\section*{Problem}

A metal contact at $x=0$ depletes uniformly doped n-type InP, which fills $x>0$. The crystal holds shallow donors of density $N_D$ and iron of density $N_T<N_D$. Iron is modelled as a single deep acceptor level.

\begin{enumerate}
\item[(a)] Relate the depletion width $W$ to the reverse bias $V_R$.
\item[(b)] Find the capacitance per area for a test signal too fast for the deep level, $C_{\mathrm{hf}}$, and for one that it follows, $C_{\mathrm{lf}}$.
\item[(c)] Find the apparent doping when the bias is swept slowly and the test signal is fast.
\item[(d)] Evaluate the results for a model junction.
\end{enumerate}

\section*{Premises and conventions}

\begin{enumerate}
\item The problem is one-dimensional. $V_R>0$ denotes reverse bias, $V_{bi}$ is the built-in potential and does not depend on $V_R$, $q>0$ is the elementary charge, and $\varepsilon$ is the permittivity of the semiconductor.
\item All shallow donors are ionised and holes are neglected. The charge of mobile electrons is neglected for $0<x<W$, and the crystal is neutral for $x>W$.
\item The deep level is neutral when empty and carries charge $-q$ when filled. It exchanges electrons with the conduction band alone. In the steady state it is filled where its energy $E_T$ lies below the electron Fermi level $E_F$ and empty where it lies above. $E_F$ is taken as flat from the bulk through the depleted layer. $E_T$ is defined as the energy of half occupation, so that it includes the degeneracy factor.
\item In the bulk, $\Delta=E_F-E_T>0$. The bias is large enough for $E_T$ to cross $E_F$ inside the depleted layer.
\item Mobile electrons follow every signal used. The deep level follows the slow sweep and the low-frequency test signal, but its occupation is frozen during the high-frequency test signal. Both test signals are infinitesimal.
\end{enumerate}

\section*{(a) Charge, crossing point and depletion width}

In the bulk the deep level is filled, so neutrality fixes the carrier density:
\begin{equation}
N=N_D-N_T .
\label{eq:bulk}
\end{equation}

Let $E_T$ cross $E_F$ at $x_1=W-\lambda$. Between $x_1$ and $W$ the acceptors are filled, and the charge density is $q(N_D-N_T)=qN$. Between the contact and $x_1$ they are empty, and the charge density is $qN_D=q(N+N_T)$. Hence
\begin{equation}
\rho(x)=
\left\{
\begin{array}{ll}
q(N+N_T), & 0<x<W-\lambda,\\
qN, & W-\lambda<x<W .
\end{array}
\right.
\label{eq:rho}
\end{equation}

\textbf{The length $\lambda$.} Let the potential $\psi$ and its slope vanish at $x=W$. Integrating $\psi''=-qN/\varepsilon$ twice gives, for $x_1<x<W$,
\begin{equation}
\psi(x)=-\frac{qN}{2\varepsilon}(W-x)^2 .
\end{equation}
Electron energies are shifted by $-q\psi$. The level therefore rises by $\Delta$, and meets $E_F$, when
\begin{equation}
\frac{q^2N\lambda^2}{2\varepsilon}=\Delta
\quad\Longrightarrow\quad
\lambda=\sqrt{\frac{2\varepsilon\Delta}{q^2N}} .
\label{eq:lambda}
\end{equation}
Since $\rho>0$ throughout the layer, $\psi$ increases monotonically with $x$, and there is one crossing. Equation (\ref{eq:lambda}) contains no bias, so $\lambda$ stays constant as $W$ changes.

\textbf{The total potential.} The potential difference across the layer is $V_{bi}+V_R=-\psi(0)$. Multiply Poisson's equation by $x$ and integrate by parts. The boundary term $x\psi'$ vanishes at both ends, so
\begin{equation}
\int_0^W x\rho\,dx
=-\varepsilon\int_0^W x\psi''\,dx
=\varepsilon\int_0^W\psi'\,dx
=\varepsilon(V_{bi}+V_R).
\end{equation}
Inserting (\ref{eq:rho}) gives
\begin{equation}
V_{bi}+V_R=\frac{q}{2\varepsilon}
\left[NW^2+N_T(W-\lambda)^2\right].
\label{eq:voltage}
\end{equation}

With $S=2\varepsilon(V_{bi}+V_R)/q$ this is the quadratic equation
\begin{equation}
(N+N_T)W^2-2N_T\lambda W+N_T\lambda^2-S=0 .
\end{equation}
Its larger root is
\begin{equation}
W=\frac{N_T\lambda+\sqrt{(N+N_T)S-NN_T\lambda^2}}{N+N_T}.
\label{eq:width}
\end{equation}
The smaller root is at most $N_T\lambda/(N+N_T)<\lambda$ and contradicts $x_1>0$. The larger root exceeds $\lambda$ when the square root exceeds $N\lambda$, that is, when $S>N\lambda^2$. By (\ref{eq:lambda}) this condition reads $V_{bi}+V_R>\Delta/q$.

\section*{(b) The two capacitances}

The positive space charge per area is
\begin{equation}
Q=q\left[NW+N_Tx_1\right],
\label{eq:charge}
\end{equation}
and the capacitance per area is $C=dQ/dV_R$. The two cases differ in whether $x_1$ moves with the test signal.

\textbf{Fast test signal.} The occupation is frozen, so $x_1$ is fixed while $W$ changes by $dW$. Equation (\ref{eq:charge}), and (\ref{eq:voltage}) with $W-\lambda$ replaced by the fixed $x_1$, give
\begin{equation}
dQ=qN\,dW,\qquad
dV_R=\frac{qN}{\varepsilon}W\,dW .
\end{equation}
The quotient is
\begin{equation}
C_{\mathrm{hf}}=\frac{\varepsilon}{W}.
\label{eq:chf}
\end{equation}
The deep level still enters through the steady width $W$ in (\ref{eq:width}).

\textbf{Slow test signal.} The occupation follows, so $x_1=W-\lambda$ with constant $\lambda$, and $dx_1=dW$. Now
\begin{equation}
dQ=q(N+N_T)\,dW,
\end{equation}
\begin{equation}
dV_R=\frac{q}{\varepsilon}
\left[NW+N_T(W-\lambda)\right]dW .
\label{eq:dv}
\end{equation}
Therefore
\begin{equation}
C_{\mathrm{lf}}=
\frac{\varepsilon(N+N_T)}{NW+N_T(W-\lambda)}
=\frac{\varepsilon}{W-\dfrac{N_T}{N+N_T}\lambda}.
\label{eq:clf}
\end{equation}
The last denominator is smaller than $W$ and positive, so $C_{\mathrm{lf}}>C_{\mathrm{hf}}$.

\section*{(c) Apparent doping}

The apparent doping is defined from the slope of $C^{-2}$ against reverse bias, with $C$ per area:
\begin{equation}
N_{\mathrm{app}}=\frac{2}{q\varepsilon}
\left[\frac{d(C^{-2})}{dV_R}\right]^{-1}.
\label{eq:def}
\end{equation}

The fast test signal reads $C_{\mathrm{hf}}=\varepsilon/W$ at each bias. Between successive readings the sweep is slow, so the deep level reaches its steady occupation and $dV_R/dW$ follows from (\ref{eq:dv}), not from the frozen relation. Thus
\begin{equation}
\frac{d(C_{\mathrm{hf}}^{-2})}{dV_R}
=\frac{2W}{\varepsilon^2}\frac{dW}{dV_R}
=\frac{2W}{q\varepsilon\left[NW+N_T(W-\lambda)\right]} .
\end{equation}
Substitution into (\ref{eq:def}) gives
\begin{equation}
N_{\mathrm{app}}=N+N_T\left(1-\frac{\lambda}{W}\right).
\label{eq:napp}
\end{equation}
Because $0<\lambda<W$, the result lies between the bulk carrier density $N$ and the donor density $N+N_T=N_D$. It tends to $N_D$ as $W/\lambda\to\infty$.

Comparison of (\ref{eq:chf}), (\ref{eq:clf}) and (\ref{eq:napp}) also gives
\begin{equation}
N_{\mathrm{app}}=(N+N_T)\frac{C_{\mathrm{hf}}}{C_{\mathrm{lf}}}.
\label{eq:ratio}
\end{equation}

If the test signal is slow as well, (\ref{eq:clf}) gives $d(C_{\mathrm{lf}}^{-1})/dW=1/\varepsilon$, while (\ref{eq:dv}) can be written as $dV_R/dW=q(N+N_T)/C_{\mathrm{lf}}$. Hence
\begin{equation}
\frac{d(C_{\mathrm{lf}}^{-2})}{dV_R}
=\frac{2}{C_{\mathrm{lf}}}\,\frac{1}{\varepsilon}\,
\frac{C_{\mathrm{lf}}}{q(N+N_T)}
=\frac{2}{q\varepsilon(N+N_T)},
\end{equation}
and definition (\ref{eq:def}) returns $N+N_T=N_D$ at every bias covered by the premises.

\section*{(d) Numerical illustration}

\textbf{Data.} The static dielectric constant of InP is 12.34 at 300 K (compiled value, Rakita 2019), and it is used for the doped crystal. The remaining material and contact parameters are assumed: $N_D=$ 2 × 10¹⁶ $\mathrm{cm^{-3}}$, $N_T=$ 1.2 × 10¹⁶ $\mathrm{cm^{-3}}$, $\Delta=$ 0.5 eV and $V_{bi}=$ 0.7 V. The applied reverse bias is $V_R=$ 5 V.

\textbf{Lengths.} Equation (\ref{eq:bulk}) gives $N=$ 8.00 × 10¹⁵ $\mathrm{cm^{-3}}$, so the crystal remains n-type. Equation (\ref{eq:lambda}) gives $\lambda=$ 292 nm, and (\ref{eq:width}) gives $W=$ 782 nm. The total potential 5.70 V exceeds $\Delta/q$, as the crossing requires.

\textbf{Capacitances.} From (\ref{eq:chf}) and (\ref{eq:clf}),
\begin{itemize}
\item $C_{\mathrm{hf}}=$ 14.0 $\mathrm{nF\,cm^{-2}}$;
\item $C_{\mathrm{lf}}=$ 18.0 $\mathrm{nF\,cm^{-2}}$.
\end{itemize}

\textbf{Apparent doping.} Equation (\ref{eq:napp}) gives $N_{\mathrm{app}}=$ 1.55 × 10¹⁶ $\mathrm{cm^{-3}}$. This is 1.94 times the bulk carrier density and 0.776 times the donor density of the model. By (\ref{eq:ratio}), the second factor equals $C_{\mathrm{hf}}/C_{\mathrm{lf}}$.

The apparent doping $N_{\mathrm{app}}$ for a slow sweep and a fast test signal is plotted against the reverse bias $V_R$, with $N_D=$ 2 × 10¹⁶ $\mathrm{cm^{-3}}$, $N_T=$ 1.2 × 10¹⁶ $\mathrm{cm^{-3}}$, $\Delta=$ 0.5 eV and $V_{bi}=$ 0.7 V held fixed. It rises steeply at small bias and more slowly afterwards, and stays between the bulk carrier density $N$ and the donor density $N_D$ over the whole range, although the crystal is uniformly doped.

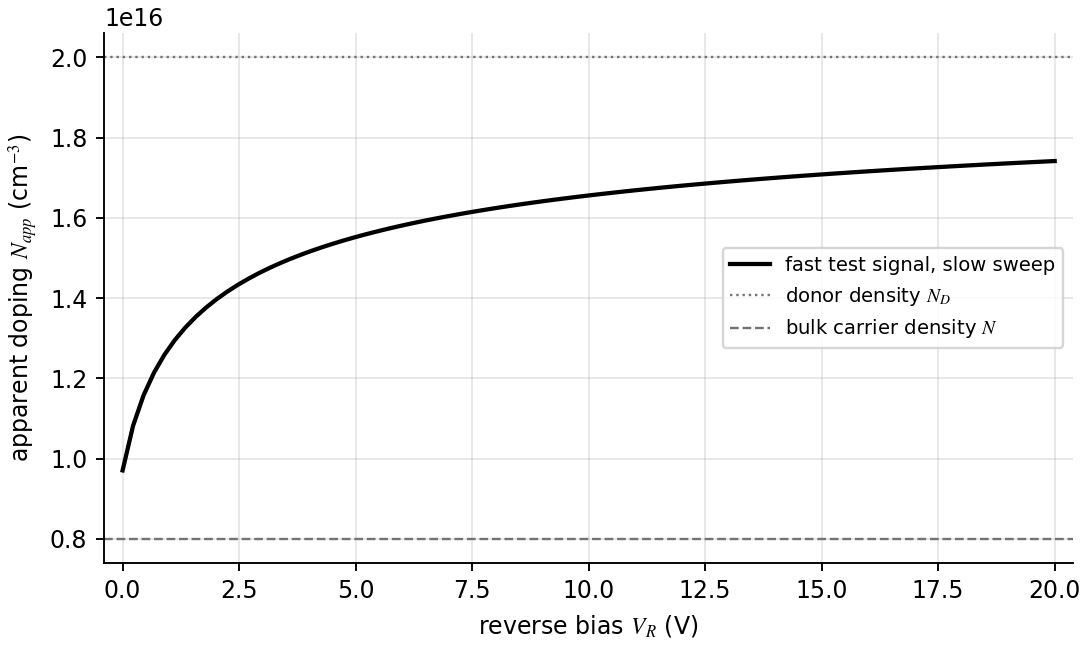

